\section*{Coherent film on a thin membrane: the curvature at any thickness ratio}

\subsection*{Setup and sign convention}

I take a coherent (001) film of thickness $h_f$ on a (001) substrate membrane of thickness $h_s$, both cubic crystals. The bilayer is a disc whose rim carries no force and no moment, and no load acts on its faces. I define
\begin{equation}
e=\frac{h_f}{h_s},\qquad m=\frac{M_f}{M_s},
\end{equation}
where $M_f$ and $M_s$ are the biaxial moduli of film and substrate.

The mismatch strain $s$ is the in-plane elastic strain that the film would have if it matched an unstrained substrate. With relaxed lattice parameters $a_f$ and $a_s$, $s=(a_s-a_f)/a_f$. I keep first order in $s$ and take $s$ uniform through the film. Positive $s$ means a film in tension.

The $z$ axis points from substrate to film, with $z=0$ at the interface. The deflection along $z$ is $w=\kappa r^2/2$, so positive $\kappa$ puts the film on the concave face. Normals to the interface stay straight and normal. The deflection is small compared with the thickness, so I drop the in-plane stretching that is quadratic in $w$. The thickness is small compared with the disc radius, and I work away from the rim.

In each layer the normal stress along $z$ vanishes. For an equal in-plane strain $\varepsilon$ along both cube axes, this gives $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. The in-plane stress is then $\sigma=M\varepsilon$, with
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},
\label{eq:M}
\end{equation}
and the elastic energy per volume is $\tfrac12(2\sigma\varepsilon)=M\varepsilon^2$.

The claim to derive is
\begin{equation}
\kappa=\frac{6\,s\,m\,e}{h_s}\,\frac{1+e}{D},\qquad
D=1+4me+6me^2+4me^3+m^2e^4 .
\label{eq:result}
\end{equation}
Its magnitude follows on replacing $s$ by $|s|$.

\subsection*{Route 1: force and moment balance}

I treat the layers as two separate plates and then bond them. Let the film carry a tensile force $F$ per unit length of cut. The net force vanishes, so the substrate carries $-F$. Each plate also bends with curvature $\kappa$ about its own midplane. The stresses are
\begin{equation}
\begin{aligned}
\sigma_f(z)&=\frac{F}{h_f}-M_f\kappa\left(z-\frac{h_f}{2}\right), & 0<z<h_f,\\
\sigma_s(z)&=-\frac{F}{h_s}-M_s\kappa\left(z+\frac{h_s}{2}\right), & -h_s<z<0 .
\end{aligned}
\end{equation}

The net moment $\int\sigma z\,dz$ must vanish too. The two midplane forces contribute $F(h_f+h_s)/2$, and the bending parts contribute $-\kappa(M_fh_f^3+M_sh_s^3)/12$. Hence
\begin{equation}
F=\kappa\,\frac{M_fh_f^3+M_sh_s^3}{6(h_f+h_s)}
=\kappa M_sh_s^2\,\frac{1+me^3}{6(1+e)} .
\label{eq:F}
\end{equation}

The bond supplies the remaining condition. I measure total strain from the relaxed substrate, so the film's total strain is its elastic strain minus $s$. At $z=0$ both plates must have the same total strain:
\begin{equation}
\frac{F}{M_fh_f}+\frac{\kappa h_f}{2}-s
=-\frac{F}{M_sh_s}-\frac{\kappa h_s}{2} .
\end{equation}
Collecting terms,
\begin{equation}
\frac{F}{M_sh_s}\,\frac{1+me}{me}
=s-\frac{\kappa h_s(1+e)}{2} .
\label{eq:bond}
\end{equation}

Now I insert \eqref{eq:F} into \eqref{eq:bond} and move the curvature terms to one side:
\begin{equation}
s=\frac{\kappa h_s}{6me(1+e)}
\left[(1+me)(1+me^3)+3me(1+e)^2\right].
\end{equation}
The first product in the bracket is $1+me+me^3+m^2e^4$. The second is $3me+6me^2+3me^3$. Their sum is $D$, and solving for $\kappa$ gives \eqref{eq:result}.

\subsection*{Route 2: minimum of the elastic energy}

Here I use neither layer forces nor moments. Bonding is built in from the start by one continuous total strain, $\varepsilon_0-\kappa z$, across the whole stack. The substrate's elastic strain equals this total strain, and the film's exceeds it by $s$. With
\begin{equation}
u=\frac{z}{h_s},\qquad p=\varepsilon_0,\qquad q=\kappa h_s,
\end{equation}
the energy per area, divided by $M_sh_s$, is
\begin{equation}
\begin{aligned}
U&=\int_{-1}^{0}(p-qu)^2\,du+m\int_0^e(s+p-qu)^2\,du\\
&=p^2+pq+\frac{q^2}{3}
+m\left[e(s+p)^2-e^2(s+p)q+\frac{e^3q^2}{3}\right].
\end{aligned}
\end{equation}

The rim is free and no external load does work, so $p$ and $q$ adjust independently to minimise $U$. Setting both derivatives to zero gives
\begin{equation}
\begin{aligned}
2(1+me)\,p+(1-me^2)\,q&=-2mes,\\
(1-me^2)\,p+\tfrac23(1+me^3)\,q&=me^2s .
\end{aligned}
\label{eq:linear}
\end{equation}

The determinant of this system is
\begin{equation}
\Delta=\frac43(1+me)(1+me^3)-(1-me^2)^2=\frac{D}{3}.
\end{equation}
It is positive, as is the leading coefficient $2(1+me)$. The quadratic form is therefore positive definite, and the stationary point is the unique minimum. Cramer's rule gives
\begin{equation}
q=\frac{2(1+me)me^2s+2mes(1-me^2)}{\Delta}
=\frac{2mes(1+e)}{\Delta}
=\frac{6mes(1+e)}{D}.
\end{equation}
The terms in $m^2e^3$ cancel in the numerator. Dividing by $h_s$ reproduces \eqref{eq:result}.

The same system yields the total strain at the interface,
\begin{equation}
\varepsilon_0=-\,\frac{mes\,(4+3e+me^3)}{D}.
\label{eq:interface}
\end{equation}
I can use this to cross-check the routes: integrating $M_f(s+\varepsilon_0-\kappa z)$ over the film returns the force $F$ of \eqref{eq:F}.

\subsection*{Limits and consequences for a curvature trace}

For $e\to0$ at fixed $m$, the leading term is the Stoney formula,
\begin{equation}
\kappa_{\mathrm{St}}=\frac{6sme}{h_s}
=\frac{6\sigma_0h_f}{M_sh_s^2},\qquad \sigma_0=M_fs .
\end{equation}
The finite-thickness factor is
\begin{equation}
\frac{\kappa}{\kappa_{\mathrm{St}}}=\frac{1+e}{D}
=1+(1-4m)e+O(e^2).
\label{eq:ratio}
\end{equation}
For $m\geq1/4$, $D$ exceeds $1+e$ at every $e>0$, so the Stoney formula overstates $|\kappa|$.

Exchanging the layers means $e\to1/e$, $m\to1/m$ and $h_s\to h_f$. This leaves the magnitude in \eqref{eq:result} unchanged, as it must, because the labels film and substrate carry no mechanical meaning.

For equal moduli, $D=(1+e)^4$ and
\begin{equation}
\kappa=\frac{6s}{h_s}\,\frac{e}{(1+e)^3},\qquad
\frac{d\kappa}{de}=\frac{6s}{h_s}\,\frac{1-2e}{(1+e)^4}.
\end{equation}
During growth at fixed $s$ and $h_s$, $|\kappa|$ rises until $e=1/2$, where it equals $8|s|/(9h_s)$, and then falls towards zero. A nonzero reading below the peak therefore belongs to two film thicknesses. The trace chooses between them: $|\kappa|$ rises with growth at the smaller thickness and falls at the larger.

The full curvature turns over at $e=1/2$, while the Stoney formula, which it follows closely for thin films, keeps rising. The plot shows both as $|\kappa|h_s/|s|$ against the thickness ratio $e$ on logarithmic axes, for equal moduli, $m=1$.

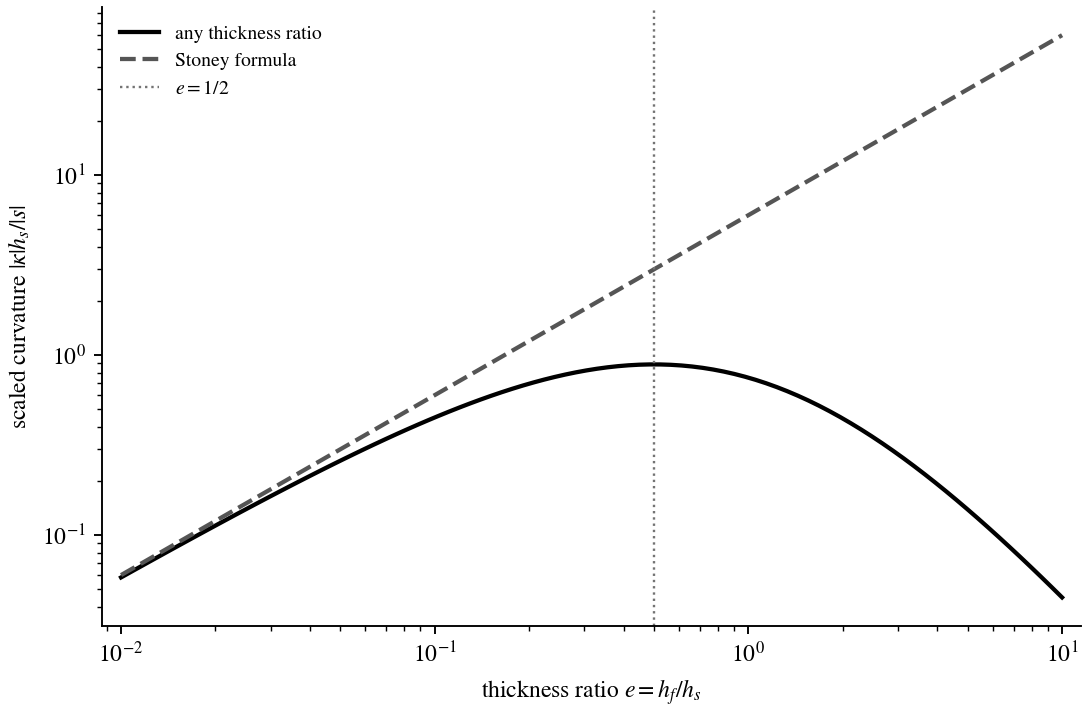

\subsection*{A model membrane}

For numbers I use a model semiconductor film on a free semiconductor membrane, with an assumed mismatch strain $s=-0.001$ and an assumed modulus ratio $m=0.95$. The thicknesses are $h_s=1000$ nm and $h_f=200$ nm, and the disc radius is 10000 nm.

Equation \eqref{eq:result} gives $|\kappa|$ = 677 m$^{-1}$, a radius of curvature of 1.48 mm. Since $s<0$, the film lies on the convex face. The Stoney formula would give 1140 m$^{-1}$. If I inverted the finite-thickness curvature with the Stoney formula, I would recover a fraction 0.594 of the mismatch strain I put in.

The deflection from centre to rim, $|\kappa|r^2/2$, is 33.9 nm. This is below a tenth of the membrane thickness, in keeping with the small-deflection premise.

\subsection*{What each route assumes}

Both routes share the premises of the setup: linear elasticity, uniform mismatch, straight normals, equal curvature in all in-plane directions, small deflection, a coherent interface and a position away from the rim. Neither requires a thin film compared with the substrate. They differ in what fixes the unknowns.

\begin{itemize}
\item \textbf{Route 1} assumes mechanical equilibrium: zero resultant force and zero resultant moment on every cut through the stack. Bonding enters as a separate condition, equal total strain at $z=0$. No stored-energy function is needed.
\item \textbf{Route 2} assumes that the stress derives from a stored energy, that no external load does work, and that the membrane settles at the minimum of this energy within the family $\varepsilon_0-\kappa z$. Bonding enters through the continuity of that strain. The two balances are not imposed; they emerge as the stationarity conditions \eqref{eq:linear}.
\end{itemize}

A clamped rim breaks both arguments at identifiable places. It can supply a force and a moment, which removes the zero resultants of Route 1, and it restricts $p$ and $q$, which removes the free minimisation of Route 2.